# Accumulation of topography through a multilevel stack

**Student:** Suppose redistribution layers are built over a logic stack that has already been polished, and each new level is polished too. Why should any height error accumulate?

**Lecturer:** Because a polish of finite length multiplies a height error by a factor that is smaller than one but not zero. We'll derive that factor first, then follow the errors up the stack.

## Premises and signs

**Lecturer:** Let $H(x)$ be the surface height at lateral position $x$, positive upwards. Angle brackets mean the average over the area of the field, and

$$h(x)=H(x)-\langle H\rangle$$

is the topography. It is positive at a high site, and $\langle h\rangle=0$ by construction. The premises are these.

1. Level $k$ adds a film of thickness $T_k(x)$, lines and dielectric together, which doesn't depend on the topography beneath it. Its deviation is $s_k=T_k-\langle T_k\rangle$, with $|s_k|\le S$ everywhere.
2. The polish stays within the dielectric cap of that level, so one Preston coefficient $K$ holds at all sites. The removal rate is $K u p$, with $u$ the relative speed of pad and wafer, equal at all sites, and $p$ the local pressure.
3. The pad acts as a bed of independent linear springs of stiffness $\kappa$, in pressure per unit height. It touches the whole field, and the mean pressure $p_0$ is held fixed.
4. All levels are polished with the same $K$, $u$, $\kappa$, $p_0$ and time $t_p$.

## What one polish transmits

**Student:** Does the pad really give a single factor? A tall step and a shallow step might shrink by different fractions.

**Lecturer:** Let's test that against the premises. If $Z$ is the height at which a spring would be unloaded, the pressure is $p=\kappa(H-Z)$. Its field average is $p_0=\kappa(\langle H\rangle-Z)$. Subtracting the two removes $Z$:

$$p(x)=p_0+\kappa\,h(x).$$

The surface recedes at the removal rate, so

$$\frac{\partial H}{\partial t}=-Ku\,(p_0+\kappa h),\qquad \frac{d\langle H\rangle}{dt}=-Ku\,p_0 .$$

The second equation is the average of the first, with $\langle h\rangle=0$. Their difference is

$$\frac{\partial h}{\partial t}=-Ku\kappa\,h .$$

This equation is linear and has no source term. If the topography is $g(x)$ when the polish starts, then

$$h(x,t)=g(x)\,e^{-Ku\kappa t}.$$

The exponential doesn't contain $g$, so tall and shallow steps shrink by the same fraction.

**Student:** Can I write that factor without the Preston coefficient?

**Lecturer:** Yes. The mean thickness removed is $m=Ku p_0t_p$. Define the length $\ell=p_0/\kappa$, the height difference that changes the pressure by $p_0$. Then $Ku\kappa t_p=m/\ell$, and the transmitted fraction is

$$a=e^{-m/\ell},\qquad 0<a<1\ \text{ for } m>0 .$$

## From one level to the next

**Student:** Suppose the old surface has topography $h_{k-1}$. Is the new pattern added before or after the factor $a$ acts?

**Lecturer:** Before. The film goes down first, so by premise 1 the topography at the start of the polish is

$$g_k=h_{k-1}+s_k .$$

The polish multiplies all of it by $a$:

$$h_k=a\,h_{k-1}+a\,s_k=a\,h_{k-1}+d_k,\qquad d_k=a\,s_k .$$

Here $d_k$ is the new topography that remains after the level's own polish. With this convention the new term carries no further factor at level $k$. Using the unpolished step $s_k$ in place of $d_k$ would overstate the new term by a factor $1/a$.

**Student:** You assumed that the pad touches everywhere. Couldn't the accumulated height itself break that contact?

**Lecturer:** We can give a sufficient condition. Contact requires $p\ge0$, which means $h\ge-\ell$. Suppose $|h_{k-1}|<aS/(1-a)$. Then

$$|g_k|<\frac{aS}{1-a}+S=\frac{S}{1-a}.$$

If $S/(1-a)\le\ell$, the polish starts in full contact. The deviation then shrinks in magnitude, so contact persists to the end of the polish. Afterwards $|h_k|=a|g_k|<aS/(1-a)$, which is the bound we started from, now one level higher. A flat starting surface satisfies the bound, so by induction every level does.

**Student:** And premise 2, that the polish stays in the cap?

**Lecturer:** The thickness removed at a site is the mean removal plus the loss of local topography:

$$m+g_k-ag_k=m+(1-a)g_k<m+S .$$

A cap at least $m+S$ thick at every site is therefore sufficient.

## Solving the stack

**Lecturer:** Write out the first levels:

$$h_1=a h_0+d_1,$$

$$h_2=a^2h_0+a d_1+d_2,$$

$$h_3=a^3h_0+a^2d_1+a d_2+d_3 .$$

This suggests

$$h_n=a^n h_0+\sum_{k=1}^{n}a^{\,n-k}d_k .$$

It holds for $n=1$. If it holds for $n$, multiplying by $a$ and adding $d_{n+1}$ gives

$$h_{n+1}=a^{n+1}h_0+\sum_{k=1}^{n}a^{\,n+1-k}d_k+d_{n+1},$$

which is the same formula with $n+1$ in place of $n$. The induction is complete.

**Student:** So the logic stack enters through $h_0$. What if it wasn't polished flat?

**Lecturer:** Its topography is carried along as $a^nh_0$ and adds to everything else. We now take $h_0=0$, so that what follows is the topography created by the redistribution levels themselves.

## Aligned contributions

**Lecturer:** Aligned means that a site receives the same contribution at every level, $d_k(x)=d(x)$. With $j=n-k$, the sum becomes

$$h_n=d\,A_n,\qquad A_n=1+a+a^2+\dots+a^{n-1}.$$

Multiply $A_n$ by $a$ and subtract. All the intermediate powers cancel, leaving $A_n-aA_n=1-a^n$. Since $a\neq1$,

$$\boxed{h_n=d\,\frac{1-a^n}{1-a}}$$

**Student:** Then the height grows with every level. Doesn't it eventually become as large as you like?

**Lecturer:** No. Because $0<a<1$, the power $a^n$ tends to zero, and $|h_n|$ rises towards $|d|/(1-a)$ without reaching it. At that limiting height one more level loses $(1-a)$ times the height, which is $d$, and gains $d$. The two balance.

**Student:** And if the polish transmitted everything?

**Lecturer:** As $a\to1$ at fixed $d$, each of the $n$ terms in $A_n$ tends to one, so $h_n\to nd$. That is plain stacking.

## Independent contributions

**Student:** Designers don't draw the same pattern on every level. What does "independent" mean for a layout that is fixed once it is drawn?

**Lecturer:** Choose a site at random, uniformly over the field. The contributions $d_1,\dots,d_n$ at that site are then random variables, and field averages are their expectations. Independent means that their joint distribution over the field is the product of the separate ones. For $j\ne k$ this gives

$$\langle d_jd_k\rangle=\langle d_j\rangle\langle d_k\rangle=0,$$

because each $d_k$ is a deviation with zero field average. Let every level have the same variance, $\langle d_k^2\rangle=v$.

**Student:** If the mean of each contribution is zero, why isn't the topography zero?

**Lecturer:** Its mean is zero, but its mean square isn't. Square the sum and average:

$$\langle h_n^2\rangle=\sum_{j=1}^{n}\sum_{k=1}^{n}a^{\,n-j}a^{\,n-k}\langle d_jd_k\rangle .$$

The terms with $j\ne k$ vanish. The $n$ terms with $j=k$ remain:

$$\langle h_n^2\rangle=v\sum_{k=1}^{n}a^{2(n-k)}=v\left(1+a^2+\dots+a^{2(n-1)}\right).$$

**Student:** Why $a^2$? The polish transmits a fraction $a$.

**Lecturer:** It transmits a fraction $a$ of a height, and variance is a height squared. The bracket is the earlier geometric sum with $a$ replaced by $a^2$, so

$$\boxed{\langle h_n^2\rangle=v\,\frac{1-a^{2n}}{1-a^2}}$$

The root-mean-square height is the square root of this. As $n$ grows, the variance tends to $v/(1-a^2)$. As $a\to1$ at fixed $v$, it tends to $nv$, so the rms height then grows as $\sqrt n$.

## How much does alignment cost?

**Student:** One result is a height and the other is a variance. How can I compare them fairly?

**Lecturer:** Use the same variance $v$ per level in both. For aligned patterns $\langle h_n^2\rangle=vA_n^2$. Divide by the independent result and factor $1-a^{2n}=(1-a^n)(1+a^n)$ and $1-a^2=(1-a)(1+a)$. The ratio of the rms heights is

$$\rho_n=\sqrt{\frac{(1-a^n)(1+a)}{(1+a^n)(1-a)}} .$$

Under the root, numerator minus denominator is $2(a-a^n)$. This is zero for $n=1$ and positive for $n\ge2$. Alignment therefore raises the rms height as soon as there are two levels.

**Student:** Is independence then the best a layout can do?

**Lecturer:** No. Let the contribution change sign from each level to the next, so that high sites of one level lie over low sites of the level below. With $d_n$ the contribution of the top level,

$$h_n=d_n\sum_{j=0}^{n-1}(-a)^j=d_n\,\frac{1-(-a)^n}{1+a} .$$

For even $n$, the mean square divided by the independent one is

$$\frac{(1-a^n)(1-a)}{(1+a^n)(1+a)}<1 ,$$

since each numerator factor is smaller than its partner below. Alternation therefore beats independence for even $n$.

**Student:** But an rms value can hide a bad spot. Does independence remove the worst site?

**Lecturer:** Not necessarily. Suppose each level has $d_k=+d$ on half of the field and $-d$ on the other half. Independence makes every combination of $n$ signs occupy a fraction $2^{-n}$ of the area. One combination is all plus, and there the height equals the aligned value $dA_n$. Independence confines that height to a fraction $2^{-n}$ of the field, where alignment puts it on half.

## Four redistribution levels

**Student:** Let me see it with numbers.

**Lecturer:** Take a model system: four redistribution levels over a logic stack polished flat, $h_0=0$. The assumed parameters are a mean removal $m=$ 1000 nm per level, a pad length $\ell=$ 2000 nm, and film deviations of plus or minus $S=$ 300 nm, each sign on half of the field. The thinnest part of each dielectric cap is assumed to be 2000 nm.

The transmitted fraction is

$$a=e^{-m/\ell}=0.607,$$

and the contribution left by a level's own polish has magnitude $d=aS=$ 182 nm. The variance per level is $v=d^2$, because $d_k^2=d^2$ at every site.

**Student:** First the conditions. Does the pad stay in contact, and does the polish stay in the cap?

**Lecturer:** The contact bound is $S/(1-a)=$ 762 nm, which is below $\ell$. The removal bound is $m+S=$ 1300 nm, which is below the cap thickness. Both conditions hold.

Now go up the stack. In the aligned case, a high site follows $h_k=ah_{k-1}+d$. In the independent case, the mean square follows $\langle h_k^2\rangle=a^2\langle h_{k-1}^2\rangle+v$, because the cross term between the old topography and the new contribution averages to zero.

| Levels completed | Aligned, height of high site (nm) | Independent, rms height (nm) |
|---|---|---|
| 1 | 182 | 182 |
| 2 | 292 | 213 |
| 3 | 359 | 223 |
| 4 | 400 | 227 |

The closed forms give the last row directly:

$$d\,\frac{1-a^4}{1-a}=400\ \text{nm},\qquad d\sqrt{\frac{1-a^8}{1-a^2}}=227\ \text{nm}.$$

**Student:** The first column is a height at one kind of site and the second is an rms. Is that still a fair comparison?

**Lecturer:** Here it is. In the aligned case half of the field lies at $+dA_4$ and half at $-dA_4$, so the rms height is also $dA_4$. The ratio is $\rho_4=$ 1.76. The full height difference across the aligned field is $2dA_4=$ 800 nm.

**Student:** How far would further aligned levels take it?

**Lecturer:** Towards $d/(1-a)=$ 462 nm at a high site. Four levels have already reached a fraction $1-a^4=$ 0.865 of that limit.

**Student:** And if I alternate the patterns?

**Lecturer:** The rms height after four levels is then $d(1-a^4)/(1+a)=$ 97.9 nm, below the independent value. With the same films and the same polish, this model stack ends at an rms height of 400 nm, 227 nm or 97.9 nm, according to whether its levels are aligned, independent or alternating.

The rms height after four levels is plotted against the mean removal $m$ per level, with $\ell=$ 2000 nm and $S=$ 300 nm held fixed, over a range where the contact and cap conditions both hold. More removal lowers the aligned and independent curves and brings them closer together. The alternating curve stays lowest throughout and passes through a shallow maximum.

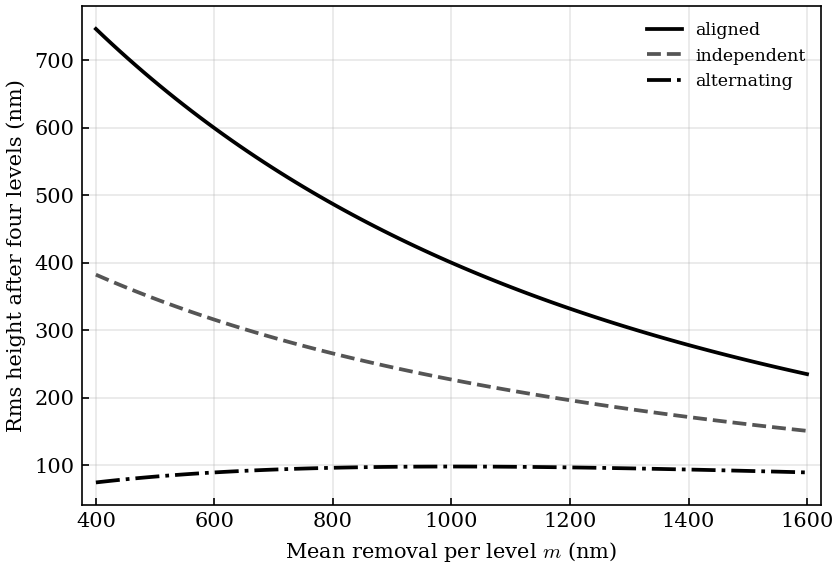

